## Minimum crosslinker loading for an insoluble underlayer

Consider a film of polymer molecules A, each with $f$ equal reactive sites, and crosslinker molecules B, each with $g$ equal reactive groups. Here $f$ and $g$ are integers, both at least 2, and $m=(f-1)(g-1)\ge 2$. The model has four premises.

1. A bond joins one polymer site to one crosslinker group. No A–A or B–B bonds form.
2. All sites react with the same probability $p_A$, and all groups with the same probability $p_B$, independently of their neighbours.
3. Finite clusters contain no loops.
4. The film is large. Finite clusters dissolve in the solvent applied later, and an unbounded cluster, the gel, does not.

The loading is expressed as the group ratio

$$r=\frac{\text{number of crosslinker groups}}{\text{number of polymer sites}},$$

where reacted and unreacted groups and sites are both counted.

### Problem 1. Bond balance and weighed loading

The film contains $n_A$ polymers of molecular mass $M_A$ and $n_B$ crosslinkers of molecular mass $M_B$. Relate $p_A$ to $p_B$, and express the mass ratio $w$ of crosslinker to polymer, as weighed before the bake, through $r$.

**Solution.** There are $fn_A$ polymer sites and $gn_B$ crosslinker groups, so

$$r=\frac{g\,n_B}{f\,n_A}.$$

Each bond consumes one site and one group. Counting the bonds from both sides gives $p_A f n_A=p_B g n_B$, hence

$$p_A=r\,p_B .$$

The two conversions are therefore not independent once the loading is fixed. Since $p_A\le 1$, the condition $r\,p_B\le 1$ must hold. In particular, all crosslinker groups can react only if $r\le 1$.

The number of crosslinkers per polymer is $n_B/n_A=rf/g$, and the mass ratio is

$$w=\frac{n_BM_B}{n_AM_A}=r\,\frac{f M_B}{g M_A}.$$

### Problem 2. Growth of a cluster

Choose a polymer at random and follow its bonds outward. Find the mean number of polymers in its cluster, and the condition under which this mean diverges.

**Solution.** The chosen polymer has $f$ sites, of which $fp_A$ are bonded on average. Each bond leads to a crosslinker. One group of that crosslinker is used by the bond just followed, so $g-1$ groups remain, and on average $(g-1)p_B$ of them lead to new polymers. The first generation therefore contains on average

$$f p_A (g-1)p_B$$

polymers.

A polymer in this generation was reached through one of its sites, so it has $f-1$ sites left. The mean number of next-generation polymers that follow from it is

$$\beta=(f-1)p_A\,(g-1)p_B=m\,p_Ap_B .$$

Because finite clusters have no loops, every polymer reached is new, and each later generation is on average $\beta$ times as large as the one before. For $\beta<1$ the geometric series gives

$$\bar N=1+f p_A(g-1)p_B\sum_{k=0}^{\infty}\beta^k
=1+\frac{f(g-1)p_Ap_B}{1-\beta}.$$

The mean diverges as $\beta\to1$ from below. The gel point is thus

$$p_Ap_B=\frac{1}{(f-1)(g-1)} .$$

The factors are $f-1$ and $g-1$ because the bond of arrival uses one site or group. The starting polymer alone has all $f$ sites available, and this affects the size of $\bar N$ but not the place where it diverges.

### Problem 3. From conversion to minimum loading

Find the group ratio at the gel point for a given crosslinker conversion $p_B$. Then find the smallest threshold that any conversion can give.

**Solution.** Inserting $p_A=rp_B$ into the gel condition gives $m\,r\,p_B^2=1$, so

$$r_c(p_B)=\frac{1}{(f-1)(g-1)\,p_B^2}.$$

The conversion enters squared: a lower $p_B$ reduces both the chance that a crosslinker group carries the path onward and the number of polymer sites that are bonded. This threshold can be reached if $p_A=r_cp_B=1/(mp_B)\le1$, that is, if $p_B\ge 1/m$.

The function $r_c$ falls as $p_B$ rises, so its smallest value belongs to $p_B=1$:

$$\boxed{\,r_{\min}=\frac{1}{(f-1)(g-1)}\,}$$

At this point $p_A=r_{\min}\le 1/2$, so there are enough polymer sites for every crosslinker group to react.

The bound also holds for incomplete reaction. If $r<r_{\min}$, then

$$\beta=m\,r\,p_B^2\le m\,r<1$$

for every $p_B\le1$. A longer bake cannot compensate for a loading below $r_{\min}$.

By Problem 1, the corresponding mass ratio is

$$w_{\min}=\frac{f}{g(f-1)(g-1)}\,\frac{M_B}{M_A}.$$

### Problem 4. How much polymer is insoluble above the threshold?

Let $S$ be the fraction of polymer molecules that belong to finite clusters. Show that a gel exists only for $\beta>1$, and find the group ratio that produces a chosen $S<1$.

**Solution.** Let $u$ be the probability that the branch beginning at a polymer site is finite, and $v$ the same probability for a crosslinker group. An unreacted site or group ends its branch at once. A reacted one has a finite branch if all remaining branches of the molecule it reaches are finite. Therefore

$$u=1-p_A+p_A v^{\,g-1},\qquad v=1-p_B+p_B u^{\,f-1}.$$

Eliminating $v$ gives

$$u=1-p_A+p_AQ(u),\qquad Q(u)=\left(1-p_B+p_Bu^{f-1}\right)^{g-1}.$$

The value $u=1$ is a solution for all conversions. The required probability is the smallest solution in $[0,1]$, because the probability that a branch ends within $n$ generations starts from 0 and increases towards that solution as $n$ grows.

For $u<1$ the equation can be written as

$$p_A\,\frac{1-Q(u)}{1-u}=1 .$$

For $p_B>0$, $Q$ is a polynomial of degree $m\ge2$ with non-negative coefficients, so it is strictly convex on $[0,1]$. The quotient is the slope of the secant from $u$ to 1. It increases strictly with $u$ and tends to

$$Q'(1)=(f-1)(g-1)p_B=m\,p_B .$$

The left side thus stays below $mp_Ap_B=\beta$. If $\beta\le1$, no solution below 1 exists, and all clusters are finite. If $\beta>1$, the left side runs from $p_A[1-Q(0)]\le1$ at $u=0$ to a limit above 1, so there is one solution $u<1$. A gel exists in this case and in no other. The value $r_{\min}$ is therefore a limit that the loading must exceed: exactly at $r_{\min}$ the gel fraction is zero.

A polymer belongs to a finite cluster if all its $f$ branches are finite, so

$$S=u^f .$$

For a chosen $S$, set $u=S^{1/f}$. With $p_A=rp_B$ the equation for $u$ then gives

$$r(S,p_B)=\frac{1-u}{p_B\,[1-Q(u)]},\qquad u=S^{1/f},$$

provided that $rp_B\le1$. At fixed $p_B$, a larger $r$ requires a smaller secant slope, hence a smaller $u$ and a smaller $S$.

For complete crosslinker reaction, $Q(u)=u^m$, and

$$r(S,1)=\frac{1-S^{1/f}}{1-S^{m/f}} .$$

To find the behaviour near the threshold, write $u=1-\varepsilon$. To first order in $\varepsilon$,

$$m\,r-1=\frac{m-1}{2}\,\varepsilon,\qquad 1-S=f\varepsilon .$$

The gel fraction of the polymer therefore begins as

$$1-S\simeq\frac{2f}{m-1}\left(\frac{r}{r_{\min}}-1\right),\qquad r\to r_{\min}^{+}.$$

It grows continuously from zero, so a requirement on the soluble fraction demands a loading above $r_{\min}$.

### Problem 5. A naphthol-based carbon underlayer

A model underlayer consists of a naphthol-based polymer and a crosslinker with $g=$ 4 benzylic groups. Each polymer has an assumed $f=$ 10 reactive ring sites. The assumed molecular masses are $M_A=$ 1600 amu and $M_B=$ 350 amu. The benzylic groups react with polymer sites only, and the four premises above apply.

(a) Find the minimum loading for complete reaction of the benzylic groups, and the threshold for an assumed conversion $p_B=$ 0.8.

(b) Find the loadings at which the soluble polymer fraction is $S=$ 0.05, for both conversions.

(c) A formulation has the mass ratio $w=$ 0.1. Which benzylic conversion must the bake exceed to form a gel, and what soluble polymer fraction remains at $p_B=$ 0.8?

**Solution.** (a) The branching product is $m=(f-1)(g-1)=$ 27. For complete reaction,

$$r_{\min}=\frac1m,$$

which equals 0.0370. This corresponds to $rf/g=$ 0.0926 crosslinker molecules per polymer molecule. The mass ratio follows from $w=r\,fM_B/(gM_A)$, where the factor multiplying $r$ is 0.547. The minimum is thus 2.03 parts of crosslinker per hundred parts of polymer by mass.

At $p_B=$ 0.8 the threshold rises by the factor $1/p_B^2=$ 1.56, to $r_c=$ 0.0579, or 3.16 parts per hundred.

(b) The chosen soluble fraction gives $u=S^{1/f}=$ 0.741. Inserting this value into $r(S,p_B)$ completes the table.

| Condition | $p_B$ | Group ratio $r$ | Parts crosslinker per hundred parts polymer |
|---|---:|---:|---:|
| Gel point | 1 | 0.0370 | 2.03 |
| Gel point | 0.8 | 0.0579 | 3.16 |
| $S=$ 0.05 | 1 | 0.259 | 14.2 |
| $S=$ 0.05 | 0.8 | 0.329 | 18.0 |

In the last row the polymer-site conversion is $p_A=rp_B=$ 0.263, which is below 1, so the loading is admissible. With complete benzylic reaction, the chosen soluble fraction requires 6.99 times the minimum loading.

(c) The formulation has the group ratio

$$r=w\,\frac{gM_A}{fM_B},$$

which equals 0.183. Solving $m\,r\,p_B^2=1$ for the conversion gives

$$p_{B,c}=\frac{1}{\sqrt{m\,r}},$$

or 0.450. The bake must take the benzylic conversion above this value.

At $p_B=$ 0.8 the film is past the gel point, with $\beta=m\,r\,p_B^2=$ 3.16. The solution of $u=1-rp_B+rp_BQ(u)$ below 1 is $u=$ 0.864, and the soluble polymer fraction is $S=u^f=$ 0.232. The model film contains an insoluble network, but its soluble fraction exceeds the value 0.05 required in part (b).

The mass ratio $w$ is varied in the plot of the soluble polymer fraction $S$, for $p_B=1$ and $p_B=$ 0.8, with $f=$ 10, $g=$ 4 and both molecular masses held fixed. Each curve stays at $S=1$ up to its gel point, then falls steeply and flattens, so that it reaches the required value $S=$ 0.05 only far above the threshold. The lower conversion shifts both the gel point and this crossing to higher loading.

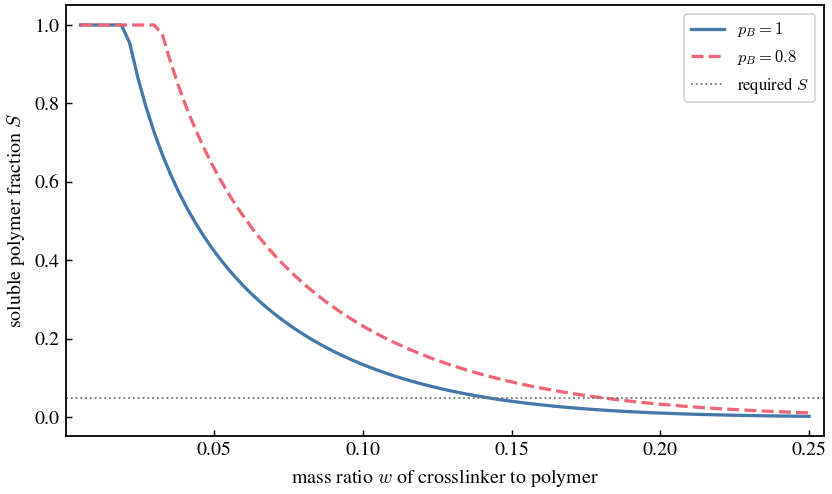

